# The straight-path assumption behind ion deflection at the foot of an SOI trench

**Lecturer:** Take a long trench with grounded silicon walls a distance $w$ apart and a buried-oxide floor whose surface sits at a uniform potential $V>0$. The trench is deep enough to be modelled as unbounded upward, with the potential going to zero far above the floor. A positive ion of charge $e$ enters vertically with kinetic energy $E$ at a distance $x<w/2$ from the nearer wall. The impulse result for its angle from the vertical, counted positive toward that wall, is

$$\theta_1=\frac{eV}{\pi E}\,\ln\cot\frac{\pi x}{2w}.$$

Collisions, space charge and image forces are left out of the model.

**Student:** The ion is being pushed sideways and slowed down while it falls. Where does the formula take account of either?

**Lecturer:** It includes the sideways push, but neither the sideways displacement that the push causes during the fall nor the slowing. The force is integrated along the path the ion would follow without any force: a vertical line at constant speed. That is the assumption to drop. All the other premises stay.

**Student:** Then show me the line of the derivation where it enters.

**Lecturer:** Let $y$ be the height above the floor, and use

$$a=\frac{\pi x}{w},\qquad b=\frac{\pi y}{w},\qquad \varepsilon=\frac{eV}{E},\qquad \phi=V\,u(a,b).$$

Subscripts $a$ and $b$ on $u$ denote partial derivatives. The potential that obeys Laplace's equation, vanishes on both walls and equals $V$ on the floor is

$$u=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\sin(na)\,e^{-nb}}{n}=\frac2\pi\arctan\frac{\sin a}{\sinh b}.$$

Let $v$ be the initial speed, $v\sigma$ the velocity toward the nearer wall, and $vc$ the downward speed. Since $E=mv^2/2$, Newton's law and energy conservation read

$$\frac{d\sigma}{db}=-\frac{\varepsilon}{2}\,\frac{u_a}{c},\qquad \sigma^2+c^2=1-\varepsilon u .$$

The minus sign is there because $b$ decreases as the ion falls. The angle at the floor follows from $\tan\theta=\sigma/c$ at $b=0$.

**Student:** So far nothing has been approximated.

**Lecturer:** Right, within the model. The assumption now enters in three places: $u_a$ is evaluated at the entry value of $a$, $c$ is set to 1 under the integral, and $c$ is set to 1 again in $\tan\theta=\sigma/c$. Define

$$g(a,b)=\int_b^\infty u_a\,db',\qquad g_0=g(a,0)=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\cos(na)}{n}=\frac2\pi L,\qquad L=\ln\cot\frac a2 .$$

Then $\sigma(0)=\varepsilon g_0/2=\varepsilon L/\pi$, which is $\theta_1$.

## A tempting shortcut

**Student:** The ion loses $eV$ on the way down. In a trench 500 nm wide, with the floor at 3 V and ions of 50 eV, it lands with 47 eV. Why not replace $E$ by $E-eV$ in the formula and be done?

**Lecturer:** Expand that replacement: $\varepsilon/(1-\varepsilon)=\varepsilon+\varepsilon^2+\dots$, so it would add $\varepsilon^2L/\pi$. To see whether that is the right second-order term, we have to collect all contributions of order $\varepsilon^2$. There is one from each of the three places.

**Student:** The slowing under the integral is easy. To first order $1/c=1+\varepsilon u/2$, because $\sigma^2$ is itself of order $\varepsilon^2$.

**Lecturer:** Yes, and that adds to $\sigma(0)$ the amount

$$\frac{\varepsilon^2}{4}K,\qquad K=\int_0^\infty u\,u_a\,db .$$

The arrival speed is as direct. On the floor $u=1$, so $1/c=1+\varepsilon/2$ to first order. Multiplying the first-order $\sigma(0)=\varepsilon g_0/2$ by this factor adds $\varepsilon^2g_0/4$ to $\tan\theta$.

**Student:** That leaves the sideways drift. The ion samples the field at a smaller $a$ than the one it entered with.

**Lecturer:** Call the drift toward the wall $\delta(b)$, in the same scaled units as $a$. It is the accumulated slope, so to first order

$$\delta(b)=\int_b^\infty\sigma\,db'=\frac\varepsilon2\,G(a,b),\qquad G(a,b)=\int_b^\infty g\,db' .$$

The field on the shifted path is $u_a(a-\delta,b)=u_a-\delta\,u_{aa}+\dots$, and the extra contribution to $\sigma(0)$ is

$$-\frac{\varepsilon^2}{4}\int_0^\infty u_{aa}\,G\,db .$$

**Student:** A minus sign? I expected the drift to increase the deflection, since the ion moves toward the wall.

**Lecturer:** The sign of the integral decides that, and Laplace's equation lets us find it. Put $u_{aa}=-u_{bb}$ and integrate by parts twice, with $G_b=-g$, $g_b=-u_a$ and $u(a,0)=1$:

$$\int_0^\infty u_{bb}G\,db=-u_b(a,0)\,G_0+\int_0^\infty u_b\,g\,db=-u_b(a,0)\,G_0-g_0+K .$$

Here $G_0=G(a,0)$. The boundary terms at large $b$ vanish because $u$, $g$ and $G$ decay exponentially.

**Student:** The $-g_0$ cancels the arrival-speed term.

**Lecturer:** It does. Adding the three contributions gives

$$\tan\theta=\frac{\varepsilon L}{\pi}+\frac{\varepsilon^2}{2}K-\frac{\varepsilon^2}{4}\,u_b(a,0)\,G_0+O(\varepsilon^3).$$

## Evaluating the correction

**Student:** You still have two unknown pieces. Can they be found without summing a series numerically?

**Lecturer:** The boundary piece is short. Near the floor, $u=1-2b/(\pi\sin a)+\dots$, so

$$u_b(a,0)=-\frac{2}{\pi\sin a}.$$

For $G_0$, integrate the series twice over height:

$$G_0=\frac4\pi\sum_{n\ \mathrm{odd}}\frac{\cos(na)}{n^2}.$$

Its derivative with respect to $a$ is minus the series for $u(a,0)$, hence $-1$. By symmetry $G_0$ vanishes on the midline $a=\pi/2$. Therefore $G_0=\pi/2-a$.

**Student:** So the drift at the floor is linear in the entry position?

**Lecturer:** To first order, yes. In ordinary length units the ion lands closer to the wall by

$$\Delta x=\frac\varepsilon2\left(\frac w2-x\right).$$

**Student:** And $K$? That integral has an arctangent multiplied by a rational function of hyperbolic sines.

**Lecturer:** Use the arctangent itself as the variable. Set $\psi=\arctan(\sin a/\sinh b)$, so that $u=2\psi/\pi$ and $\sinh b=\sin a\cot\psi$. As $b$ runs from infinity to zero, $\psi$ runs from 0 to $\pi/2$. With

$$u_a=\frac2\pi\,\frac{\cos a\,\sinh b}{\sinh^2b+\sin^2a}$$

the integral becomes

$$K=\frac4{\pi^2}\int_0^{\pi/2}\psi\,\frac{\cos a\cos\psi}{\sqrt{\sin^2a+\cos^2a\,\sin^2\psi}}\,d\psi .$$

The factor multiplying $\psi$ is the derivative of $\operatorname{arsinh}(\cot a\,\sin\psi)$. Integrate by parts and use $\operatorname{arsinh}(\cot a)=\ln\cot(a/2)=L$:

$$K=\frac4{\pi^2}\left[\frac\pi2L-T(\cot a)\right],\qquad T(k)=\int_0^{\pi/2}\operatorname{arsinh}(k\sin\psi)\,d\psi .$$

Differentiating under the integral gives $T'(k)=\arctan(k)/k$, and $T(0)=0$. Hence

$$T(k)=\int_0^k\frac{\arctan t}{t}\,dt .$$

**Student:** Put it together, then.

**Lecturer:** Since $\tan\theta$ and $\theta$ differ at third order, the corrected angle is

$$\boxed{\;\theta=\frac{\varepsilon L}{\pi}+\varepsilon^2A+O(\varepsilon^3),\qquad A=\frac L\pi-\frac{2}{\pi^2}\,T(\cot a)+\frac{1-2x/w}{4\sin a}\;}$$

with $x$ the distance from the wall at entry, held fixed as $\varepsilon$ becomes small.

**Student:** Your first term, $L/\pi$, is the one my shortcut produced.

**Lecturer:** And the other two terms are what the shortcut misses. One is negative and the other positive, so the shortcut can err in either direction.

**Student:** Can $A$ itself change sign?

**Lecturer:** Not for $0<x<w/2$. The first two terms together equal $K/2$, and the integrand of $K$ is positive when $\cos a>0$. The third term is positive too. Through second order, the impulse formula therefore underestimates the deflection at every entry position between the wall and the midline.

## The size in this trench

**Student:** Now the numbers. With $\varepsilon$ equal to 0.060, I would expect a correction of that relative size.

**Lecturer:** The relative correction is $\varepsilon$ multiplied by $\pi A/L$, and that factor depends on position. Here are three entry distances.

| Entry distance (nm) | $\theta_1$ (mrad) | $\varepsilon^2A$ (mrad) | Sum (mrad) | Correction relative to $\theta_1$ (%) |
|---:|---:|---:|---:|---:|
| 50 | 35.2 | 2.92 | 38.1 | 8.3 |
| 100 | 21.5 | 1.34 | 22.8 | 6.2 |
| 200 | 6.10 | 0.321 | 6.42 | 5.3 |

**Student:** At 50 nm the correction is larger than $\varepsilon$. Which of the three places is responsible?

**Lecturer:** Separate them as they first appeared, before the cancellation. Slowing under the integral contributes 0.295 mrad, the reduced arrival speed 1.06 mrad, and the drift 1.57 mrad. The drift is the largest of the three, and it is positive, as you expected.

**Student:** And my shortcut?

**Lecturer:** Its second-order term is 2.11 mrad at 50 nm, which is too small. At 200 nm it gives 0.366 mrad, against 0.321 mrad from the full second-order term, so there it is too large.

**Student:** What happens on the midline? Both the angle and its correction vanish there.

**Lecturer:** Their ratio has a limit. Put $a=\pi/2-\eta$ with small $\eta$. Then $L$ and $T(\cot a)$ both tend to $\eta$, while $1-2x/w=2\eta/\pi$. The relative correction tends to

$$\varepsilon\left(\frac32-\frac2\pi\right),$$

which is 5.2% here.

**Student:** Near the wall your third term has $\sin a$ in the denominator. Does the correction blow up?

**Lecturer:** For $x\ll w$ that term grows as $w/(4\pi x)$, whereas $L$ grows logarithmically. The relative correction then behaves as

$$\frac{\varepsilon w}{4x\,L},$$

and $\varepsilon w/(4x)$ is the drift divided by the distance to the wall. The expansion therefore needs $\Delta x\ll x$ as well as $\varepsilon\ll1$. The first-order drift equals the whole entry distance when

$$x=\frac{\varepsilon w}{4+2\varepsilon},$$

or 7.3 nm in this trench. The table's entries lie farther from the wall than that. At 50 nm the drift is 6.0 nm.

## Entry point or landing point?

**Student:** Here is my last objection. If I look at a spot on the floor, I know where the ion landed, not where it entered. Is part of your correction a matter of labels?

**Lecturer:** Yes, and the part can be identified. Let $x_f=x-\Delta x$ be the landing distance. Since $dL/da=-1/\sin a$, evaluating the first-order formula at $x_f$ instead of $x$ raises it by

$$\frac\varepsilon\pi\,\frac{1}{\sin a}\,\frac{\pi\,\Delta x}{w}=\varepsilon^2\,\frac{1-2x/w}{4\sin a}.$$

That is the third term of $A$. In terms of the landing position, with $a_f=\pi x_f/w$, the result becomes

$$\theta=\frac\varepsilon\pi\ln\cot\frac{a_f}{2}+\varepsilon^2\left[\frac1\pi\ln\cot\frac{a_f}{2}-\frac2{\pi^2}T(\cot a_f)\right]+O(\varepsilon^3).$$

**Student:** So for an ion that lands 50 nm from the wall, the correction is smaller?

**Lecturer:** It is 1.7% of the first-order angle, compared with 8.3% for an ion that enters at that distance. The two percentages answer different questions. To follow an ion from a known entry position, use $A$. To find the angle at a known point on the floor, use the bracket in the last equation.

Toward the wall the correction for a known entry distance climbs steeply, while the one for a known landing distance falls slightly. Both are plotted as second-order corrections relative to the first-order angle at the same distance, for the 500 nm trench, the 3 V floor and 50 eV ions. The shortcut's constant 6.0% crosses the entry curve and lies above the landing curve throughout the plotted range.

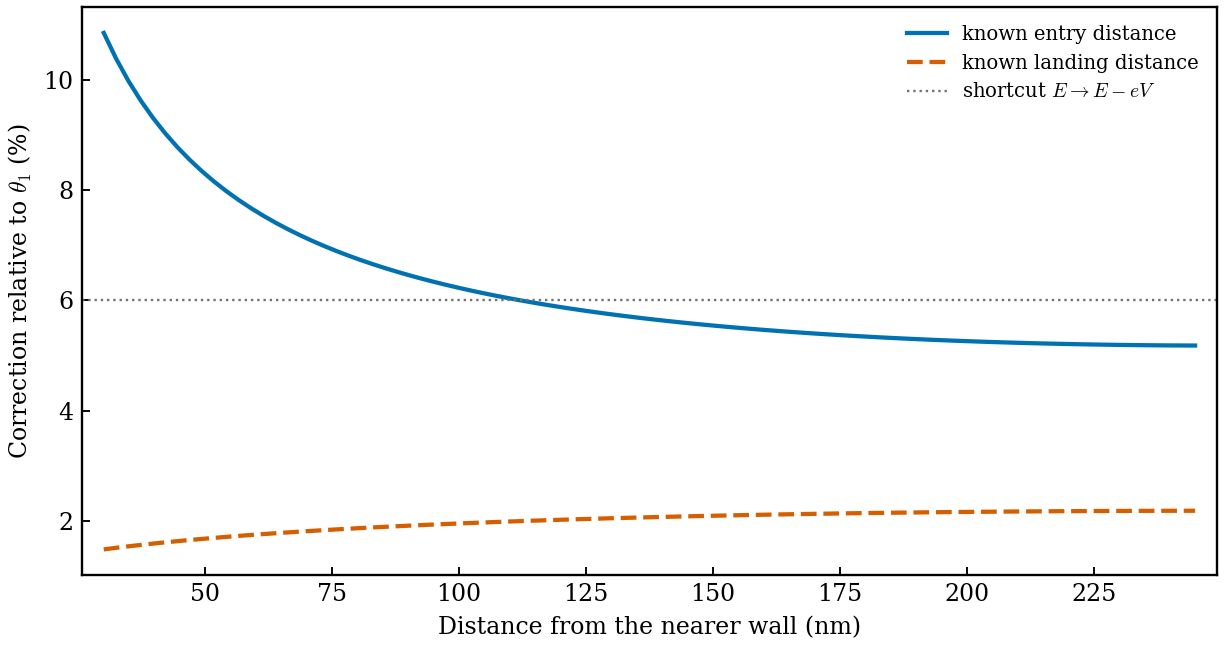

**Student:** Then the straight-path formula is better read with $x$ as the landing distance.

**Lecturer:** At second order, yes. Both corrections are positive for $0<x<w/2$, and the landing version omits a positive term. For the 500 nm trench, the 3 V floor and the 50 eV ion entering 50 nm from the wall, dropping the straight-path assumption changes the angle from 35.2 to 38.1 mrad through second order.